# The order $m\alpha^6$ Hamiltonian and the Dirac energy of hydrogen 1S

## Premises and target

An electron of mass $m$ moves in the static field of an infinitely heavy point nucleus of charge number $Z$. Its Hamiltonian is taken to be Dirac's, without radiative corrections. With $\hbar=c=m=1$, $\mathbf p=-i\nabla$ and $\lambda=Z\alpha<1$,

$$H_D=\beta+O+V,\qquad O=\boldsymbol\alpha\cdot\mathbf p,\qquad V=-\lambda/r .$$

Here $\beta=\mathrm{diag}(1,-1)$ in two-by-two blocks, and $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its off-diagonal blocks. We count $p$ as order $\lambda$ and $V$ as order $\lambda^2$. Braces denote an anticommutator.

We shall show twice that the positive-energy states are governed, through order $\lambda^6$, by the two-component Hamiltonian $1+H+H_4+H_6$, where

$$H=\frac{p^2}{2}+V,\qquad H_4=-\frac{p^4}{8}+\frac K8,\qquad K=\nabla^2V+2\boldsymbol\sigma\cdot(\nabla V\times\mathbf p),\tag{1}$$

and, with the mass restored,

$$H_6=\frac{p^6}{16m^5}+\frac{(\nabla V)^2}{8m^3}+\frac{5}{128m^4}[p^2,[p^2,V]]-\frac{3}{64m^4}\{p^2,K\}.\tag{2}$$

Let $\psi$ be the normalised ground state, $H\psi=E\psi$, and let angle brackets denote expectation values in it. Define $Q=1-|\psi\rangle\langle\psi|$ and the reduced resolvent $\mathcal G=Q/(E-H)$. Perturbation theory gives $E_4=\langle H_4\rangle$ at order $\lambda^4$. At the next order the target is

$$E_6=\langle H_6\rangle+\langle H_4\mathcal GH_4\rangle=-\frac{m(Z\alpha)^6}{16}.\tag{3}$$

At each **Predict**, write down an answer before reading on.

## Shared tools

### Operator algebra

In the operator algebra $V$ is treated as a smooth function. Put $P=\boldsymbol\sigma\cdot\mathbf p$. The rule $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ gives $P^2=p^2$ and $[P,V]=-i\boldsymbol\sigma\cdot\nabla V$. With the product rule it follows that

$$[P,V]^2=-(\nabla V)^2,\qquad [P,[P,V]]=-K,\qquad [V,[p^2,V]]=2(\nabla V)^2 .\tag{4}$$

For terms linear in $V$, let the monomial $x^jy^k$ stand for $P^jVP^k$. A commutator with $P$ then multiplies by $x-y$, so

$$[p^2,[p^2,V]]\leftrightarrow(x^2-y^2)^2,\qquad \{p^2,K\}\leftrightarrow-(x^2+y^2)(x-y)^2 .\tag{5}$$

### Scaled units and regularisation

For expectation values we measure lengths in units of $1/\lambda$ and remove the factors $\lambda^2,\lambda^4,\lambda^6$ from $H,H_4,H_6$. Define

$$W=E-V,\qquad F=\langle(\nabla V)^2\rangle,\qquad D=\langle\nabla^2V\rangle .$$

The Schrödinger equation reads $p^2\psi=2W\psi$. In three dimensions $V=-1/r$ and $\psi=e^{-r}/\sqrt\pi$, which give

$$E=-\tfrac12,\quad\langle V\rangle=-1,\quad\langle V^2\rangle=2,\quad D=4,\quad(\nabla\psi)^2=\psi^2 .$$

The integrals $F$ and $\langle V^3\rangle$ diverge at the origin. We therefore work in $d=3-2\varepsilon$ dimensions, with the potential that solves $\nabla^2V=4\pi\delta^d(\mathbf r)$. This potential and the Schrödinger solution near the origin are

$$V=-a\,r^{-1+2\varepsilon},\qquad \psi=\psi(0)\Big[1-\frac{a\,r^{1+2\varepsilon}}{1+2\varepsilon}+\dots\Big],\tag{6}$$

with $a=\Gamma(\tfrac12-\varepsilon)/\pi^{1/2-\varepsilon}$, which tends to 1 as $\varepsilon\to0$.

Contributions from the origin are defined for $\tfrac12<\varepsilon<1$, where they converge, and are continued analytically to small $\varepsilon$. In that range $V(0)=0$. Hence $V\nabla^2V=0$, and the partial integrations below leave no surface terms.

In $d$ dimensions the spin-orbit part of $K$ is $-i[\sigma_i,\sigma_j]\,\partial_iV\,p_j$. It annihilates radial functions, because an antisymmetric tensor is then contracted with the symmetric $r_ir_j$.

## Route A: unitary rotations and regularised perturbation theory

### A1. The first rotation

Call an operator even if it commutes with $\beta$ and odd if it anticommutes with it. The odd operator $O$ couples upper and lower components, and the Foldy–Wouthuysen method removes it by unitary rotations.

> **Predict.** Which anti-Hermitian $S$ makes $[S,\beta]$ cancel $O$ in $e^SH_De^{-S}$?

The choice $S=\beta O/2$ gives $[S,\beta]=-O$. This $S$ anticommutes with $\beta+O$, and $(\beta O)^2=-p^2$, so

$$e^S(\beta+O)e^{-S}=e^{\beta O}(\beta+O)=\beta(\cos p+p\sin p)+O\Big(\cos p-\frac{\sin p}{p}\Big).$$

With $\mathrm{ad}\,V=[O,V]$, the commutator series for the potential is

$$e^SVe^{-S}=V+\frac\beta2\mathrm{ad}\,V-\frac18\mathrm{ad}^2V-\frac{\beta}{48}\mathrm{ad}^3V+\frac1{384}\mathrm{ad}^4V+\dots$$

Through order $\lambda^6$ the even part of the rotated Hamiltonian is therefore

$$\beta\Big(1+\frac{p^2}2-\frac{p^4}8+\frac{p^6}{144}\Big)+V-\frac18\mathrm{ad}^2V+\frac1{384}\mathrm{ad}^4V.\tag{7}$$

In the upper block $\beta=1$, and $O$ may be replaced by $P$ in even products. By (4), the terms through order $\lambda^4$ reproduce (1).

### A2. The second rotation

The remaining odd part begins at order $\lambda^3$ with

$$O'=\tfrac12\beta[O,V]-\tfrac13O^3 .$$

> **Predict.** The coefficient of $p^6$ in (7) is $1/144$, whereas (2) has $1/16$. What supplies the difference?

A second rotation, with $S'=\beta O'/2$, cancels $O'$ and adds the even term $\tfrac12\beta O'^2$, of order $\lambda^6$. The odd terms left afterwards are of order $\lambda^5$, and removing them changes the even part at order $\lambda^{10}$. In the upper block,

$$\tfrac12\beta O'^2\to\frac{p^6}{18}-\frac18[P,V]^2+\frac1{12}[P^3,[P,V]].$$

The kinetic coefficient becomes $\tfrac1{144}+\tfrac1{18}=\tfrac1{16}$, and the middle term is $(\nabla V)^2/8$. The sixth-order terms linear in $V$ add up to

$$\frac{(x-y)^4}{384}+\frac{(x^3-y^3)(x-y)}{12}=\frac5{128}(x^2-y^2)^2+\frac3{64}(x^2+y^2)(x-y)^2 .$$

Translating back with (5) gives the Hamiltonian (2).

### A3. The first-order energy

> **Predict.** Use $p^2\psi=2W\psi$ on both sides of each operator in $H_6$. Which of its four terms contain $F$?

The first three do. The identity $Wp^2W=(\nabla V)^2+\tfrac12\{W^2,p^2\}$ gives

$$\langle p^6\rangle=4\langle Wp^2W\rangle=4F+8\langle W^3\rangle .$$

In the double commutator, replace the outer $p^2$ by $2(H-V)$. A commutator with $H$ has zero expectation value, so (4) gives $\langle[p^2,[p^2,V]]\rangle=-4F$. Finally $\langle\{p^2,K\}\rangle=4\langle W\nabla^2V\rangle=4ED$. The coefficient of $F$ is $\tfrac14+\tfrac18-\tfrac5{32}$, and

$$\langle H_6\rangle=\frac7{32}F+\frac12\langle W^3\rangle-\frac3{16}ED.\tag{8}$$

### A4. The second-order energy

Applying $p^2$ to $2W\psi$ gives

$$H_4\psi=-\tfrac12W^2\psi-\tfrac12\nabla V\cdot\nabla\psi-\tfrac18(\nabla^2V)\psi .$$

> **Predict.** The last term is a delta function. Which multiple of $(H-E)V\psi$ absorbs it?

Since $(H-E)V\psi=-\tfrac12(\nabla^2V)\psi-\nabla V\cdot\nabla\psi$, the multiple is $\tfrac14$. With primes on functions denoting radial derivatives,

$$H_4\psi=R\psi+\tfrac14(H-E)V\psi,\qquad R=-\frac{W^2}{2}-\frac{V'\psi'}{4\psi}.\tag{9}$$

It follows that $E_4=\langle R\rangle$. The relation $\mathcal G(H-E)=-Q$ removes the resolvent from three of the four second-order terms:

$$\langle H_4\mathcal GH_4\rangle=\langle R\mathcal GR\rangle-\tfrac12\big(\langle VR\rangle-E_4\langle V\rangle\big)-\tfrac1{16}\langle V(H-E)V\rangle .$$

By (4), $\langle V(H-E)V\rangle=F/2$. Partial integration gives $\int\psi V\nabla V\cdot\nabla\psi=-F/2$, so $\langle VR\rangle=-\tfrac12\langle VW^2\rangle+F/8$. Therefore

$$\langle H_4\mathcal GH_4\rangle=\langle R\mathcal GR\rangle+\frac12E_4\langle V\rangle+\frac14\langle VW^2\rangle-\frac3{32}F.\tag{10}$$

At $d=3$,

$$R=-\frac18+\frac1{2r}-\frac1{4r^2},\qquad E_4=-\frac18 .$$

To find $\langle R\mathcal GR\rangle$, solve $(E-H)f\psi=(R-E_4)\psi$, which is

$$\frac12f''+\Big(\frac1r-1\Big)f'=\frac1{2r}-\frac1{4r^2}.$$

> **Predict.** Which elementary function has derivatives that produce both $1/r$ and $1/r^2$ here?

The logarithm does: $f=-\tfrac12\ln r$ solves the equation. Then

$$\langle R\mathcal GR\rangle=\langle f(E-H)f\rangle=-\tfrac12\langle f'^2\rangle=-\tfrac14 .$$

This integral converges, so it needs no regulator.

### A5. The poles cancel

Insert (6) into the two singular integrals. The solid angle times $\psi(0)^2$ tends to 4, and up to finite terms

$$\langle V^3\rangle\simeq-4\int_0^1r^{-1+4\varepsilon}dr=-\frac1\varepsilon,\qquad F\simeq4\int_0^1\big(r^{-2+2\varepsilon}-2r^{-1+4\varepsilon}\big)dr\simeq-\frac2\varepsilon .$$

> **Predict.** What are the poles of (8) and (10)?

They are $+1/(16\varepsilon)$ and $-1/(16\varepsilon)$, so the sum is finite. Expanding the powers of $W$ gives

$$E_6=\frac{F-2\langle V^3\rangle}{8}+\frac{E^3}2-\frac54E^2\langle V\rangle+E\langle V^2\rangle-\frac3{16}ED+\frac12E_4\langle V\rangle+\langle R\mathcal GR\rangle.\tag{11}$$

The finite value of the first term follows from $\int\psi^2\nabla^2(V^2)=\int V^2\nabla^2(\psi^2)$. The left side is $2F$, and on the right $\nabla^2(\psi^2)=2(\nabla\psi)^2-4W\psi^2$. Hence

$$F-2\langle V^3\rangle=\int V^2(\nabla\psi)^2-2E\langle V^2\rangle.\tag{12}$$

The right side converges at $d=3$, where it equals $2+2=4$. Term by term, (11) becomes

$$E_6=\frac12-\frac1{16}+\frac5{16}-1+\frac38+\frac1{16}-\frac14=-\frac1{16}.$$

Restoring the factor $m\lambda^6$ gives (3).

## Route B: elimination of the lower component

### B1. An equation for the ratio of components

Return to the unscaled units. For upper and lower components $\varphi,\chi$ and energy $1+w$, the Dirac equation is

$$V\varphi+P\chi=w\varphi,\qquad P\varphi+(V-2)\chi=w\chi.\tag{13}$$

Seek an operator $X$, independent of $w$, such that $\chi=X\varphi$ for the positive-energy states. The first equation becomes $h\varphi=w\varphi$ with $h=V+PX$.

> **Predict.** How can $w$ be removed from the second equation?

Write $w\chi=Xw\varphi=Xh\varphi$. This gives $2X=P+[V,X]-XPX$, which can be iterated in powers of $\lambda$. Using $[V,[V,P]]=0$,

$$X_1=\frac P2,\qquad X_3=\frac{[V,P]}4-\frac{P^3}8,\qquad X_5=\frac{P^5-[V,P^3]-\{P^2,[V,P]\}}{16}.$$

Thus $h=H+h_4+h_6+\dots$, with $h_4=PX_3$ and $h_6=PX_5$.

### B2. Restoring the norm

> **Predict.** The operator $h_4$ is not Hermitian. What has been left out?

The norm of the Dirac state includes the lower component: it is $\langle\varphi|N|\varphi\rangle$ with $N=1+X^\dagger X$. The function $N^{1/2}\varphi$ carries the ordinary norm, so the Hermitian Hamiltonian is $e^The^{-T}$ with $T=\tfrac12\ln N$. From $X_1$ and $X_3$,

$$N=1+\frac{p^2}4+\frac{K-p^4}8+\dots,\qquad T_2=\frac{p^2}8,\qquad T_4=\frac K{16}-\frac{5p^4}{64}.$$

At fourth order, $h_4+[T_2,H]=-p^4/8-[P,[P,V]]/8$, which is $H_4$. At sixth order,

$$\tilde H_6=h_6+[T_2,h_4]+[T_4,H]+\tfrac12[T_2,[T_2,H]].$$

The part without $V$ is $p^6/16$. The part quadratic in $V$ is $[K,V]/16$, which vanishes because $\nabla V\times\nabla V=0$. The linear parts are these:

| Term | Polynomial |
|---|---|
| $h_6$ | $x(x-y)(2x^2+xy+2y^2)/16$ |
| $[T_2,h_4]$ | $-x(x-y)^2(x+y)/32$ |
| $[T_4,H]$ | $(x-y)^2(x^2-y^2)/32-5(x^4-y^4)/64$ |
| $\tfrac12[T_2,[T_2,H]]$ | $(x^2-y^2)^2/128$ |

Their sum is $\tfrac1{128}(x^2-y^2)^2+\tfrac3{64}(x^2+y^2)(x-y)^2$, so by (5)

$$\tilde H_6=\frac{p^6}{16}+\frac1{128}[p^2,[p^2,V]]-\frac3{64}\{p^2,K\}.\tag{14}$$

> **Predict.** Equation (14) lacks $(\nabla V)^2$ and has $1/128$ in place of $5/128$. Can it give the same energy as (2)?

It can, because the difference is a commutator with $H$. For the anti-Hermitian operator $Y=[p^2,V]/16$, of order $\lambda^4$, equation (4) gives

$$[H,Y]=\frac1{32}[p^2,[p^2,V]]+\frac{(\nabla V)^2}8=H_6-\tilde H_6 .$$

The unitary transformation $e^{-Y}(\cdots)e^{Y}$ therefore leaves $H$ and $H_4$ unchanged and turns (14) into (2). Since $\langle[H,Y]\rangle=0$, the energy is unaffected.

### B3. Why the energy has no pole

Every step from $h$ to (2) was a similarity transformation. Hence $E_6$ is the coefficient of $\lambda^6$ in the eigenvalue $w$ of (13), with the same regularised potential.

Take $\varphi=g(r)\eta$, with $\eta$ a constant spinor, and solve the second equation of (13) for $\chi$. In scaled units, with $w=\lambda^2u$, the first equation becomes

$$-\nabla\cdot\frac{\nabla g}{2+\lambda^2(u-V)}+Vg=ug .$$

With $u=E+\lambda^2E_4+\dots$, the inverse denominator is $\tfrac12-\tfrac14\lambda^2W+\lambda^4(\tfrac18W^2-\tfrac14E_4)+\dots$ Perturbation theory then gives

$$E_6=\frac18\int W^2(\nabla\psi)^2-\frac{E_4}4\int(\nabla\psi)^2+\langle M\mathcal GM\rangle,\qquad M=\tfrac14\nabla\cdot W\nabla.\tag{15}$$

> **Predict.** Does any term of (15) diverge at $d=3$?

None does. The first integrand grows as $r^{-2}$ at the origin. So does $M\psi$, which makes $\mathcal GM\psi$ grow as $\ln r$. All three terms converge with the measure $r^2dr$, so we may set $d=3$.

### B4. Solving for 1S

In unscaled units try $g=r^{\gamma-1}e^{-br}$ and $\chi=i\kappa(\boldsymbol\sigma\cdot\hat{\mathbf r})g\eta$, with constants $\gamma,b,\kappa$. The pair (13) becomes

$$\kappa\Big(g'+\frac{2g}r\Big)=\Big(w+\frac\lambda r\Big)g,\qquad g'=-\kappa\Big(2+w+\frac\lambda r\Big)g .$$

> **Predict.** How many conditions result from matching the $1/r$ terms and the constant terms?

There are four, one for each unknown:

$$\kappa(\gamma+1)=\lambda,\qquad\gamma-1=-\kappa\lambda,\qquad w=-\kappa b,\qquad b=\kappa(2+w).$$

The first two give $\gamma^2=1-\lambda^2$, and we take the positive root, which connects to the Schrödinger ground state. The last two then give $b=\lambda$ and $w=\gamma-1$, so

$$w=\sqrt{1-\lambda^2}-1=-\frac{\lambda^2}2-\frac{\lambda^4}8-\frac{\lambda^6}{16}-\dots\tag{16}$$

In scaled units this solution is $g\propto\psi\,(1-\tfrac12\lambda^2\ln r+\dots)$. Its first-order correction gives $\langle M\mathcal GM\rangle=-\tfrac12\int\psi\ln r\,(M-E_4)\psi=-\tfrac14$. Equation (15) then reads $\tfrac5{32}+\tfrac1{32}-\tfrac14=-\tfrac1{16}$, which is (3) and equals the last term shown in (16).

The expansion (16) can be tested by cutting it off after one, two or three terms and subtracting the exact $w=\sqrt{1-\lambda^2}-1$; the figure shows this remainder, in units of $m$, against $\lambda$ on logarithmic axes. Each truncation lies above the exact energy, and at small $\lambda$ the remainders fall as $\lambda^4$, $\lambda^6$ and $\lambda^8$, the middle curve approaching $|E_6|=m\lambda^6/16$. As $\lambda$ nears 1 the curves draw together, so each further order gains less.

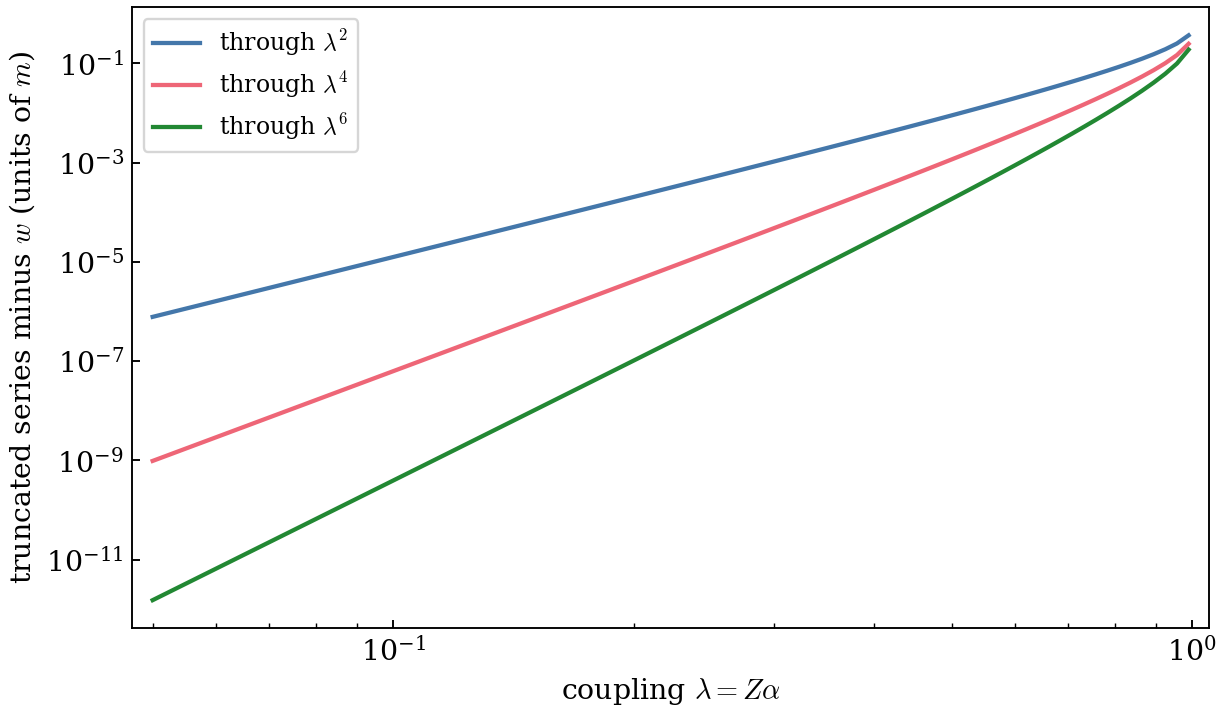

For hydrogen, $Z$ = 1, the three terms of (16) are −13.606 eV, −1.811 × 10⁻⁴ eV and −4.823 × 10⁻⁹ eV. The last, divided by Planck's constant, is −1.166 MHz.

## What each route assumes

**Both routes** assume the Dirac equation in a static potential, without recoil or radiative corrections. Both treat the transformations as formal series in $\lambda$, with $p$ of order $\lambda$ and $V$ of order $\lambda^2$. Both evaluate the energy for a radial state, on which the spin-orbit operator vanishes, and both define the singular operators by continuation in $d$.

**Route A** needs no solution of the Dirac equation. Its inputs are the Schrödinger ground state and the function $f$. It requires that (8) and (10) be evaluated with one and the same $d$-dimensional potential and its own eigenfunction.

> **Predict.** Would the poles in (11) still cancel with the $d$-dimensional potential but with $\psi\propto e^{-r}$?

They would not. The logarithmically singular part of $F$ would be $-8\int_0^1r^{-1+2\varepsilon}dr=-4/\varepsilon$, while $\langle V^3\rangle$ would keep its pole $-1/\varepsilon$. A pole $-1/(4\varepsilon)$ would survive in (11).

**Route B** assumes that $X$ has a power series beginning with $P/2$, which selects the positive-energy states. It uses $[V,[V,P]]=0$, which holds because $V$ is a function of position. It needs the regularised transformations to preserve the eigenvalue order by order, and its closed solution needs the Coulomb form of $V$ with $\lambda<1$. It evaluates no divergent integral, and it fixes the sixth-order operator up to a commutator with $H$, which leaves $E_6=-m(Z\alpha)^6/16$ unchanged.